# Scaling of a two-component conductor near its percolation threshold

I want the effective conductivity of a mixture of metal and insulator when the metal fraction $p$ is close to the threshold $p_c$ and the insulator conducts weakly. The setting is a VO₂ film in which metallic and insulating domains coexist. I first derive the scaling law for general exponents, then use the planar geometry, and finally work out a model film with a closed scaling function.

## Premises and conventions

The metal has conductivity $\sigma_m>0$, the insulator $\sigma_d$. I write

$$\Delta=p-p_c,\qquad h=\frac{\sigma_d}{\sigma_m}.$$

Fields vary as $e^{-i\omega\tau}$, with $\tau$ the time. My premises are these.

1. **Local linear response.** The fields are quasi-static: $\nabla\times\mathbf E=0$, $\nabla\cdot\mathbf J=0$ and $\mathbf J=\sigma(\mathbf r)\mathbf E$, where $\mathbf J$ includes the displacement current. The mixture is statistically isotropic, and $\langle\mathbf J\rangle=\sigma_{\rm eff}\langle\mathbf E\rangle$ defines $\sigma_{\rm eff}$.
2. **Scaling hypothesis.** For small $|\Delta|$ and $|h|$, the leading part of $f=\sigma_{\rm eff}/\sigma_m$ is a generalised homogeneous function. There are numbers $a>0$ and $c$ such that, for every $\lambda>0$,
$$f(\lambda\Delta,\lambda^a h)=\lambda^c f(\Delta,h).$$
3. **Limits that define the exponents.** As $h\to0$ at fixed $\Delta$,
$$f\to A\,\Delta^{t}\quad(\Delta>0),\qquad f\to B_-\,h\,|\Delta|^{-s}\quad(\Delta<0),$$
with $A,B_-,s,t>0$. Above threshold the first correction is linear in $h$, with a positive coefficient.
4. **Regularity.** At fixed $h>0$, $f$ is continuous through $\Delta=0$ and positive there. As a function of $h$ it is analytic in the complex plane cut along the negative real axis. The small-$h$ expansions also hold for $-\pi/2\le\arg h\le0$.

Premise 1 justifies the use of a single ratio $h$. If both conductivities are multiplied by a constant $k$, the same $\mathbf E$ still solves the equations and $\mathbf J$ becomes $k\mathbf J$. Thus $\sigma_{\rm eff}$ is multiplied by $k$, and $\sigma_{\rm eff}/\sigma_m$ depends on the conductivities through $h$ alone.

## The scaling form

For $\Delta\neq0$ I choose $\lambda=1/|\Delta|$ in premise 2:

$$f\!\left(\pm1,\frac{h}{|\Delta|^a}\right)=|\Delta|^{-c}f(\Delta,h).$$

The sign is that of $\Delta$. With $F_\pm(x)=f(\pm1,x)$ this becomes

$$f(\Delta,h)=|\Delta|^cF_\pm\!\left(\frac{h}{|\Delta|^a}\right).$$

The two limits in premise 3 fix $a$ and $c$.

**Above threshold.** Here $F_+(0)=A$, so $f(\Delta,0)=A\Delta^c$. Comparison with $A\Delta^t$ gives $c=t$.

**Below threshold.** Setting $\Delta=-1$ in premise 3 gives $F_-(x)=B_-x+o(x)$. Therefore

$$f=B_-\,h\,|\Delta|^{c-a}+\cdots .$$

Comparison with $B_-h|\Delta|^{-s}$ gives $c-a=-s$, hence $a=s+t$.

The result is

$$\boxed{\;\sigma_{\rm eff}=\sigma_m|\Delta|^t\,F_\pm\!\left(\frac{h}{|\Delta|^{s+t}}\right)\;}$$

with one branch on each side of the threshold.

## At the threshold

At $\Delta=0$ premise 2 reads $f(0,\lambda^{s+t}h)=\lambda^t f(0,h)$. For $h>0$ I take $\lambda=h^{-1/(s+t)}$, which makes the argument on the left equal to 1:

$$f(0,h)=C\,h^{u},\qquad u=\frac{t}{s+t},\qquad C=f(0,1)>0.$$

Thus

$$\sigma_{\rm eff}(p_c)=C\,\sigma_m h^{t/(s+t)}=C\,\sigma_m^{s/(s+t)}\sigma_d^{t/(s+t)}.$$

Continuity also fixes the large-argument behaviour of both branches. I set $h=1$ in the homogeneous leading part and let $|\Delta|\to0$. Then $x=|\Delta|^{-(s+t)}\to\infty$ and $|\Delta|^t=x^{-u}$, so

$$x^{-u}F_\pm(x)\to C .$$

The threshold law therefore governs the region $|h|\gg|\Delta|^{s+t}$, while the expansions in $h$ govern $|h|\ll|\Delta|^{s+t}$. The crossover lies at $|\Delta|\sim|h|^{1/(s+t)}$.

As a check on the exponents I take, below threshold, the trial function

$$g(|\Delta|,h)=h\left(|\Delta|^{s+t}+h\right)^{-s/(s+t)}.$$

Replacing $|\Delta|$ by $\lambda|\Delta|$ and $h$ by $\lambda^{s+t}h$ multiplies it by $\lambda^{s+t-s}=\lambda^t$. For $h\to0$ it becomes $h|\Delta|^{-s}$, and at $\Delta=0$ it equals $h^{t/(s+t)}$. The three power laws are thus compatible for any positive $s$ and $t$.

## A dielectric as the poor conductor

Let the insulator have a real permittivity $\varepsilon$ and no direct-current conduction, and let $\sigma_m$ be real and independent of frequency. The displacement current is $\partial\mathbf D/\partial\tau=-i\omega\varepsilon\mathbf E$, so

$$\sigma_d=-i\omega\varepsilon,\qquad h=-i\eta,\qquad \eta=\frac{\omega\varepsilon}{\sigma_m}>0.$$

Both sides of the scaling relation are analytic in $h$ and agree for $h>0$. By the identity theorem they agree in the cut plane, which contains $h=-i\eta$. I define the effective permittivity by

$$\sigma_{\rm eff}=\operatorname{Re}\sigma_{\rm eff}-i\omega\varepsilon_{\rm eff}.$$

**Away from threshold, at low frequency.** By premise 3, $F_+(x)=A+B_+x+o(x)$ with $B_+>0$. The coefficients are real because $f$ is real for $h>0$. Multiplying by $\sigma_m|\Delta|^t$ and using $\sigma_mh=-i\omega\varepsilon$, I get

$$\sigma_{\rm eff}\simeq A\sigma_m\Delta^t-i\omega\varepsilon B_+\Delta^{-s}\quad(\Delta>0),$$

$$\sigma_{\rm eff}\simeq-i\omega\varepsilon B_-|\Delta|^{-s}\quad(\Delta<0).$$

Hence, as $\omega\to0$ at fixed small $|\Delta|$,

$$\varepsilon_{\rm eff}\simeq B_\pm\,\varepsilon\,|\Delta|^{-s}$$

on both sides. The exponent is shared, while the amplitudes may differ. The condition $\eta\ll|\Delta|^{s+t}$ means $\omega\ll\omega_\Delta$, with

$$\omega_\Delta=\frac{\sigma_m}{\varepsilon}|\Delta|^{s+t}.$$

**At threshold.** The continuation of $h^u$ from the positive axis gives $(-i\eta)^u=\eta^ue^{-i\pi u/2}$. Therefore

$$\sigma_{\rm eff}(\omega)=C\sigma_m\left(\frac{\omega\varepsilon}{\sigma_m}\right)^{u}e^{-i\pi u/2}\propto\omega^{t/(s+t)}.$$

Taking minus the imaginary part and dividing by $\omega$ gives

$$\varepsilon_{\rm eff}=C\varepsilon\,\sin\!\left(\frac{\pi u}{2}\right)\eta^{u-1}\propto\omega^{-s/(s+t)}.$$

A nonzero frequency thus replaces the divergence in $|\Delta|$ by a finite value at $p_c$.

## What the planar geometry adds

I now assume that the domains extend through the film thickness and that the fields lie in the plane. I also assume that exchanging the two materials turns the ensemble at metal fraction $p$ into the ensemble at $1-p$.

Let $\mathsf R$ rotate a planar vector by a right angle, $\mathsf R(v_x,v_y)=(-v_y,v_x)$. From a solution $\mathbf E,\mathbf J$ I form

$$\mathbf E'=\frac{\mathsf R\mathbf J}{\sigma_m},\qquad \mathbf J'=\sigma_d\,\mathsf R\mathbf E.$$

The curl of $\mathsf R\mathbf J$ equals $\nabla\cdot\mathbf J=0$, and the divergence of $\mathsf R\mathbf E$ equals minus the curl of $\mathbf E$, which is also zero. The primed fields therefore solve the same field equations. Their local relation is

$$\mathbf J'=\sigma_d\frac{\mathsf R\mathbf J}{\sigma}=\frac{\sigma_m\sigma_d}{\sigma}\mathbf E'.$$

The factor $\sigma_m\sigma_d/\sigma$ equals $\sigma_d$ in the metal and $\sigma_m$ in the insulator, so the materials have been exchanged. Averaging the same definitions gives $\langle\mathbf J'\rangle=(\sigma_m\sigma_d/\sigma_{\rm eff})\langle\mathbf E'\rangle$. With the exchange symmetry,

$$\sigma_{\rm eff}(p)\,\sigma_{\rm eff}(1-p)=\sigma_m\sigma_d .$$

At $p=\tfrac12$ this gives $f=\sqrt h$. Such a law has neither the positive limit that belongs to $p>p_c$ nor the linear dependence on $h$ that belongs to $p<p_c$. Hence $p_c=\tfrac12$. Comparison with $Ch^u$ gives

$$u=\tfrac12,\qquad s=t,\qquad C=1.$$

Away from threshold the product relation becomes $|\Delta|^{2t}F_+F_-=h$, or

$$F_+(x)F_-(x)=x .$$

Its term linear in $x$ yields $AB_-=1$.

## A closed scaling function

For numbers I need $F_\pm$, so I adopt the two-dimensional Bruggeman closure as a model. Each domain is treated as a disk of conductivity $\sigma_i$ and radius $r_0$ in a medium of conductivity $\sigma_{\rm eff}$ under a uniform field $E_0$. With polar coordinates $r,\theta$ about the disk centre, the potentials are

$$\phi_{\rm in}=-(1-\beta_i)E_0r\cos\theta,\qquad \phi_{\rm out}=-E_0\left(r-\beta_i\frac{r_0^2}{r}\right)\cos\theta .$$

They agree at $r=r_0$. Continuity of the normal current requires $\sigma_i(1-\beta_i)=\sigma_{\rm eff}(1+\beta_i)$, so

$$\beta_i=\frac{\sigma_i-\sigma_{\rm eff}}{\sigma_i+\sigma_{\rm eff}} .$$

The field inside is $(1-\beta_i)E_0$ and the current density inside is $\sigma_{\rm eff}(1+\beta_i)E_0$. Their averages over the two materials equal $E_0$ and $\sigma_{\rm eff}E_0$ when the average of $\beta_i$ vanishes:

$$p\,\frac{1-f}{1+f}+(1-p)\,\frac{h-f}{h+f}=0 .$$

I multiply by $(1+f)(h+f)$, expand, and use $2p-1=2\Delta$:

$$f^2-2\Delta(1-h)f-h=0 .$$

For $h>0$ the product of the roots is $-h<0$, so there is one positive root:

$$f=\Delta(1-h)+\sqrt{\Delta^2(1-h)^2+h}.$$

For $h=-i\eta$ I keep the square root with positive real part. On the quarter circle from $h=\eta$ to $h=-i\eta$, the imaginary part of the radicand is $\operatorname{Im}h\,[1-2\Delta^2+2\Delta^2\operatorname{Re}h]$. For $|\Delta|\le\tfrac12$ the bracket is positive, so the radicand does not cross the negative real axis and this root is the continuation.

Now I let $\Delta\to0$ at fixed $x=h/\Delta^2$. The factor $1-h$ tends to 1, and

$$f\to|\Delta|F_\pm(x),\qquad F_\pm(x)=\pm1+\sqrt{1+x}.$$

This is the general form with $s=t=1$. Expansion at small $x$ gives

$$F_+=2+\frac x2+\cdots,\qquad F_-=\frac x2-\frac{x^2}{8}+\cdots,$$

so $A=2$ and $B_+=B_-=\tfrac12$. The product is $F_+F_-=(1+x)-1=x$, and at large $x$ both branches approach $\sqrt x$, as required.

## Numerical illustration: a film with coexisting domains

I take a model film of the VO₂ kind, with metallic and insulating domains that satisfy the planar premises and the Bruggeman closure. Its assumed parameters are $\sigma_m=$ 10⁵ S/m and an insulator permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ with $\varepsilon_r=$ 30. The angular frequency is $\omega=$ 6 × 10¹⁰ s⁻¹. Then

$$\eta=\frac{\omega\varepsilon_r\varepsilon_0}{\sigma_m}=1.59 × 10⁻⁴,$$

and the crossover distance from threshold is $|\Delta|=\sqrt\eta=$ 0.0126.

I compare the threshold with two compositions at $|\Delta|=$ 0.05, which lie outside the crossover region. There $\eta/\Delta^2=$ 0.0638, and the crossover frequency is $\omega_\Delta=$ 9.41 × 10¹¹ s⁻¹, above the chosen $\omega$. The full root $f$ at $h=-i\eta$ gives:

| $\Delta$ | $\operatorname{Re}\sigma_{\rm eff}$ (S/m) | $\varepsilon_{\rm eff}/\varepsilon_0$ |
|---|---|---|
| +0.05 | 1.00 × 10⁴ | 297 |
| 0 | 893 | 1680 |
| −0.05 | 2.51 | 300 |

The scaling formulas account for each row.

- **Above threshold:** $\operatorname{Re}\sigma_{\rm eff}\simeq2\sigma_m\Delta=$ 10000 S/m.
- **On both sides:** $\varepsilon_{\rm eff}/\varepsilon_0\simeq\varepsilon_r/(2|\Delta|)=$ 300.
- **Below threshold:** the term $-x^2/8$ with $x=-i\eta/\Delta^2$ gives $\operatorname{Re}\sigma_{\rm eff}\simeq\sigma_m\eta^2/(8|\Delta|^3)=$ 2.54 S/m.
- **At threshold:** $f=\sqrt{-i\eta}=\sqrt{\eta/2}\,(1-i)$, so $\operatorname{Re}\sigma_{\rm eff}=\sigma_m\sqrt{\eta/2}$ and $\varepsilon_{\rm eff}/\varepsilon_0=\varepsilon_r/\sqrt{2\eta}$, which reproduce the middle row.

The off-threshold estimates agree with the full root to within 2 percent. At this frequency the model film has an effective relative permittivity of 1680 at threshold, which is 56.0 times that of its insulating domains.

The plot below shows $\varepsilon_{\rm eff}/\varepsilon_0$ from the full root on the insulating side, $\Delta<0$, at the chosen frequency and at frequencies ten times lower and higher, with $\sigma_m=$ 10⁵ S/m and $\varepsilon_r=$ 30 held fixed. Away from threshold the curves join the common law $\varepsilon_r/(2|\Delta|)$, while close to it each levels off at a finite value. A higher frequency lowers this plateau and moves the crossover to larger $|\Delta|$.

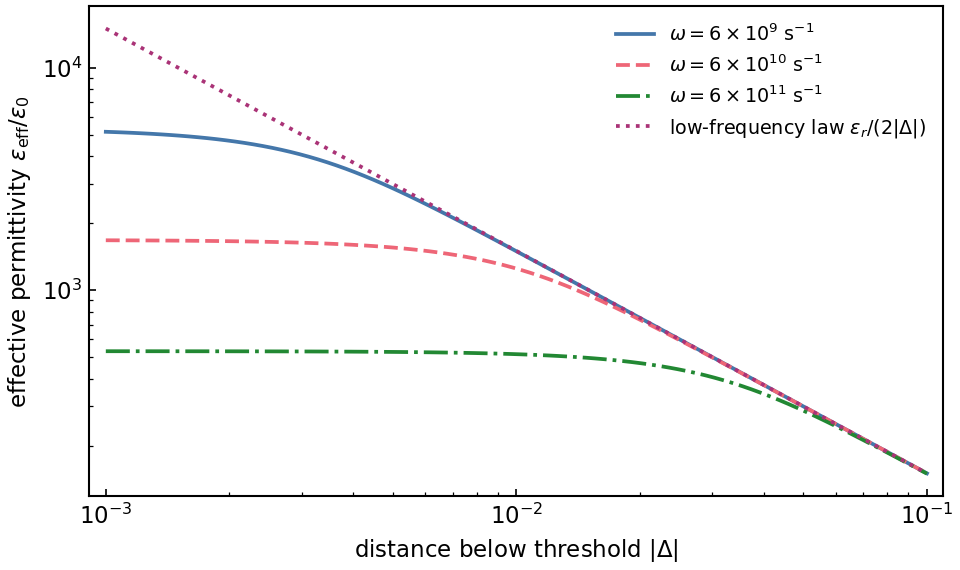

